Removing the chemical oxide from a source-drain recess through a growing fluorosilicate layer

Problem

Before silicon or SiGe is grown in a source-drain recess, a chemical oxide of thickness y₀ = 1.2 nm is to be removed from the silicon floor of the recess. The wafer is exposed to HF and NH₃, which convert the oxide to solid ammonium fluorosilicate by the overall reaction

SiO₂ + 6 HF + 2 NH₃ → (NH₄)₂SiF₆ + 2 H₂O.

The salt stays where it forms, so further reactant has to cross it. An anneal after the exposure removes the salt. At the mouth of the recess a thick isolation oxide is open to the same gas and is attacked for as long as the exposure lasts.

Use a model with the following premises.

1. The floor and the mouth are treated as separate planar surfaces at the same constant temperature. Each is free of salt when an exposure begins.

2. HF is the limiting reactant, and m = 6 molecules of it are used per SiO₂. Ammonia is in excess, and the water leaves without affecting the rate.

3. The salt is a uniform, continuous layer whose thickness is r times the thickness of oxide consumed. HF diffuses through it with a constant diffusivity D.

4. Just inside the outer face of the salt the HF concentration has a constant value c₀. This value is c_M at the mouth and c_F = θc_M on the floor, with 0 < θ < 1.

5. At the oxide, HF is consumed irreversibly at the rate κcᵢ per unit area, where cᵢ is its concentration at that interface and κ is a rate constant with the unit of a speed. Silicon does not react.

6. The anneal removes all the salt and no oxide.

All the following values are assumed parameters of the model, and the results belong to this model. They apply to both oxides.

Number density of SiO₂ units: n_ox = 2.2 × 10²² cm⁻³
Salt-to-oxide thickness ratio: r = 4
Diffusivity of HF in the salt: D = 4 × 10⁻¹² cm²/s
Interface rate constant: κ = 2 × 10⁻⁵ cm/s
Outer-face concentration at the mouth: c_M = 10²⁰ cm⁻³
Floor-to-mouth concentration ratio: θ = 0.4

(a) Taking the diffusion to be quasi-steady, derive the relation between the removed oxide thickness y and the exposure time t.

(b) Find the time needed to clear the floor in one exposure and the thickness of salt left there. How much oxide would remain if the exposure were timed from the initial removal speed?

(c) Find the thickness of isolation oxide lost at the mouth while the floor is cleared, and give bounds on it that do not depend on D or κ.

(d) The removal is divided into N equal exposures, each followed by an anneal, so that the last exposure just clears the floor. To keep the opening free, the salt at the mouth must not exceed 5 nm in any exposure. The total loss of isolation oxide must not exceed 2.3 nm. Find N.

(e) Bound the error of the quasi-steady treatment and check that it does not change the answer to (d).

Solution

(a) The removal law

Let h be the salt thickness, so that

h = ry.  (1)

Measure the depth x from the outer face of the salt toward the oxide. New salt forms at the buried interface and displaces the older salt as a rigid layer. In the coordinate x the existing salt is therefore at rest, the outer face stays at x = 0, and the reaction front lies at x = h. Fluxes are counted positive toward the oxide.

In the quasi-steady treatment the concentration c(x) at each instant is the steady profile for the thickness reached at that instant. Fick's law then gives the same flux J at every depth, and the profile is linear. This flux equals the rate of consumption at the interface:

J = D(c₀ − cᵢ)/h = κcᵢ.

Solving for cᵢ and J gives

cᵢ = c₀/(1 + κh/D),  J = c₀/(1/κ + h/D).  (2)

The denominator of J is the sum of a constant reaction resistance 1/κ and a diffusion resistance h/D that grows with the salt.

Removing a thickness dy destroys n_ox dy units of SiO₂ per unit area and uses m n_ox dy molecules of HF. Hence

m n_ox dy/dt = J.  (3)

Insert (1) and (2) into (3) and invert:

dt/dy = m n_ox/(κc₀) + m n_ox ry/(Dc₀) = 1/k + ry/B,  (4)

where

k = κc₀/(m n_ox),  B = Dc₀/(m n_ox).  (5)

The ratio c₀/(m n_ox) is a pure number. Thus k is a speed, equal by (4) to the removal speed at y = 0, and B has the unit of a diffusivity. In the convention used here B contains neither r nor a factor 2. Integrating (4) from y = 0 at t = 0 gives the linear-parabolic law

y/k + ry²/(2B) = t.  (6)

It holds under premises 1 to 5, for quasi-steady diffusion, until the oxide is used up.

To solve for y, introduce the length

ℓ = B/(rk) = D/(rκ).  (7)

This is the removed thickness at which the two resistances in (2) are equal, and it does not depend on c₀. Equation (6) becomes

y + y²/(2ℓ) = kt,  (8)

whose positive root is

y = ℓ[√(1 + 2kt/ℓ) − 1].  (9)

The removal speed and the interface concentration fall by the same factor:

(dy/dt)/k = cᵢ/c₀ = 1/(1 + y/ℓ).  (10)

For kt ≪ ℓ, equation (9) reduces to y ≈ kt, which is independent of D. For kt ≫ ℓ it reduces to y ≈ √(2Bt/r), which is independent of κ. Since this grows without bound, the salt slows the removal but does not stop it.

(b) Clearing the floor

In nanometres and seconds the data are κ = 200 nm/s, D = 400 nm²/s, c_F = 0.0400 nm⁻³ and m n_ox = 132 nm⁻³. Subscripts F and M denote the floor and the mouth. Equations (5) and (7) give

k_F = (200 nm/s)(0.0400 nm⁻³)/(132 nm⁻³) = 0.0606 nm/s,

B_F = (400 nm²/s)(0.0400 nm⁻³)/(132 nm⁻³) = 0.121 nm²/s,

ℓ = (400 nm²/s)/(4 × 200 nm/s) = 0.500 nm.

With y = y₀, the two terms of (6) are

t_lin = y₀/k_F = (1.2 nm)/(0.0606 nm/s) = 19.8 s,

t_par = ry₀²/(2B_F) = 4 × (1.2 nm)²/(2 × 0.121 nm²/s) = 23.8 s.

The floor is clear after

t₁ = t_lin + t_par = 43.6 s,

and it then carries a salt layer of thickness ry₀ = 4.80 nm. By (10), the removal speed just before clearing has fallen to 29.4 % of its initial value.

An exposure timed from the initial speed would last t_lin. Setting kt = y₀ in (9) gives the thickness removed in that time,

ℓ[√(1 + 2y₀/ℓ) − 1] = 0.704 nm.

After the anneal, 0.496 nm of oxide would still cover the silicon on which the epitaxial layer is to start.

(c) Loss at the mouth

Both k and B are proportional to c₀. At the mouth, therefore, k_M = k_F/θ = 0.152 nm/s, while ℓ is the same as on the floor. Let Y₁ be the thickness lost at the mouth in the time t₁. Writing (8) for both places and eliminating t₁ gives

Y₁ + Y₁²/(2ℓ) = [y₀ + y₀²/(2ℓ)]/θ,  (11)

with the positive root

Y₁ = √[ℓ² + (2ℓy₀ + y₀²)/θ] − ℓ.  (12)

Numerically,

Y₁ = √(0.250 nm² + 6.60 nm²) − 0.500 nm = 2.12 nm,

and the salt at the mouth reaches rY₁ = 8.47 nm.

The left side of (11) increases with Y₁, so two trial values give bounds. For the trial value y₀/θ, the linear terms on the two sides agree and the quadratic term on the left is too large, because 1/θ² > 1/θ. For the trial value y₀/√θ, the quadratic terms agree and the linear term on the left is too small, because 1/√θ < 1/θ. It follows that

y₀/√θ < Y₁ < y₀/θ,  (13)

or 1.90 nm < Y₁ < 3 nm, whatever the values of D and κ. The lower bound is the limit ℓ → 0, in which diffusion controls the rate. The upper bound is the limit ℓ → ∞, in which the interface reaction controls it.

The salt thus makes the removal more uniform. The mouth receives more reactant, grows the thicker salt and is slowed more strongly. Its concentration is 2.50 times that on the floor, but it loses 1.76 times as much oxide.

How much does the salt hold back each surface during a single exposure? The figure shows the removed thickness (9) at the mouth and on the floor for ℓ = 0.500 nm and θ = 0.4, together with the straight lines y = kt that the initial speeds would give. The mouth falls further below its line than the floor does, so that it has lost only 2.12 nm when the floor curve reaches y₀ at t₁ = 43.6 s.

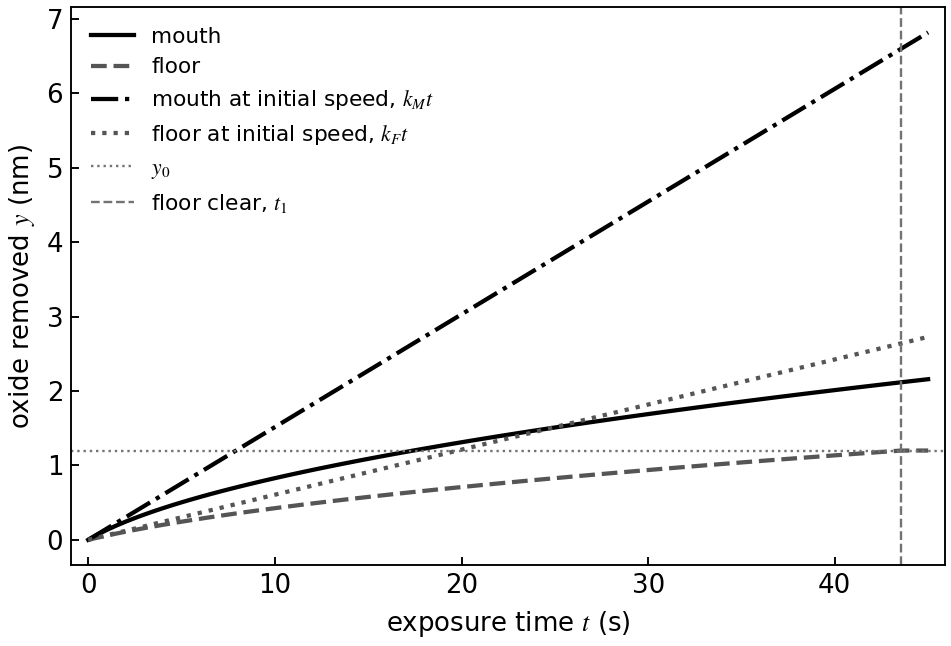

(d) Several exposures

Each anneal returns the salt thickness to zero, so (6) applies afresh to each exposure, with y counted from the start of that exposure. On the floor each exposure must remove y₀/N. The sum of the N exposure times, excluding the anneals, is

t_N = N[y₀/(Nk_F) + ry₀²/(2B_F N²)] = t_lin + t_par/N.  (14)

Dividing the removal leaves the linear term unchanged and reduces the parabolic term by the factor N.

Let Y_N be the total loss at the mouth. Equation (11) holds for one exposure with y₀/N in place of y₀ and Y_N/N in place of Y₁. Multiplying it by N gives

Y_N + Y_N²/(2Nℓ) = [y₀ + y₀²/(2Nℓ)]/θ.  (15)

This is (11) with ℓ replaced by Nℓ. The bounds (13) therefore apply to Y_N as well, and

Y_N = √[N²ℓ² + (2Nℓy₀ + y₀²)/θ] − Nℓ.  (16)

The salt at the mouth at the end of each exposure has the thickness h_N = rY_N/N. Equations (14) and (16) give the following values.

N = 1:  t_N = 43.6 s,  h_N = 8.47 nm,  Y_N = 2.12 nm
N = 2:  t_N = 31.7 s,  h_N = 4.51 nm,  Y_N = 2.26 nm
N = 3:  t_N = 27.7 s,  h_N = 3.14 nm,  Y_N = 2.35 nm
N = 4:  t_N = 25.7 s,  h_N = 2.43 nm,  Y_N = 2.43 nm

To find the trend for all N, rearrange (15) as

Nℓ = (θY_N² − y₀²)/[2(y₀ − θY_N)].

Between the bounds (13), the numerator is positive and increases with Y_N, while the denominator is positive and decreases. Hence Y_N increases with N, and it tends to y₀/θ as N → ∞. More frequent anneals shorten the total exposure, but they cost isolation oxide because they remove the salt that was evening out the two rates.

A single exposure violates the salt limit of 5 nm. Three exposures violate the loss limit of 2.3 nm, and so does every larger number. Two exposures meet both limits, so N = 2.

(e) Error of the quasi-steady treatment

Keep premises 1 to 5, but let the concentration obey the time-dependent diffusion equation

∂c/∂t = D ∂²c/∂x² for 0 < x < h(t),  c(0, t) = c₀.

The flux that reaches the moving front must supply the reaction and also fill the newly formed salt to the concentration cᵢ. The conditions at x = h are

−D ∂c/∂x = κcᵢ + cᵢ dh/dt,  m n_ox dy/dt = κcᵢ.  (17)

Define the first moment of the profile, Q = ∫₀ʰ x c dx. Differentiating with the Leibniz rule, using the diffusion equation and integrating by parts gives

dQ/dt = hcᵢ dh/dt + Dh (∂c/∂x at x = h) + D(c₀ − cᵢ).

By the first condition in (17), the first two terms add up to −hκcᵢ. Using the second condition to eliminate cᵢ, and putting h = ry, gives

dQ/dt = Dc₀ − (D m n_ox/κ) dy/dt − m n_ox ry dy/dt.

Integrate from t = 0, where y and Q vanish, and divide by Dc₀. With the definitions (5) the result is

t = y/k + ry²/(2B) + Q/(Dc₀).  (18)

The last term is the whole correction to (6). The layer starts with zero thickness, its outer face is held at c₀ and its inner face absorbs reactant, so the maximum principle for the diffusion equation gives 0 ≤ c ≤ c₀. Then 0 ≤ Q ≤ c₀h²/2, and

0 ≤ Q/(Dc₀) ≤ h²/(2D) = ε ry²/(2B),  with ε = rc₀/(m n_ox).  (19)

The time needed to remove a given thickness is thus at least the value from (6) and at most 1 + ε times that value. Here ε_F = 0.00121 and ε_M = 0.00303. For the single exposure of part (b), the correction to t₁ = 43.6 s is at most

(4.80 nm)²/(2 × 400 nm²/s) = 0.0288 s.

The function y(t) in (9) is concave and starts from zero, so changing t by some factor changes y by no more than that factor. The longer exposure needed on the floor can therefore raise the loss at the mouth by at most the factor 1 + ε_F, and the delay at the mouth itself can lower it by at most the factor 1 + ε_M. Every Y_N and h_N in part (d) is accordingly within 0.30 % of its value in the time-dependent model. Shifts of this size carry none of them across its limit.

The floor is cleared within both limits by two exposures of 15.8 s each. Each leaves 4.51 nm of salt at the mouth for the anneal to remove, and together they consume 2.26 nm of isolation oxide.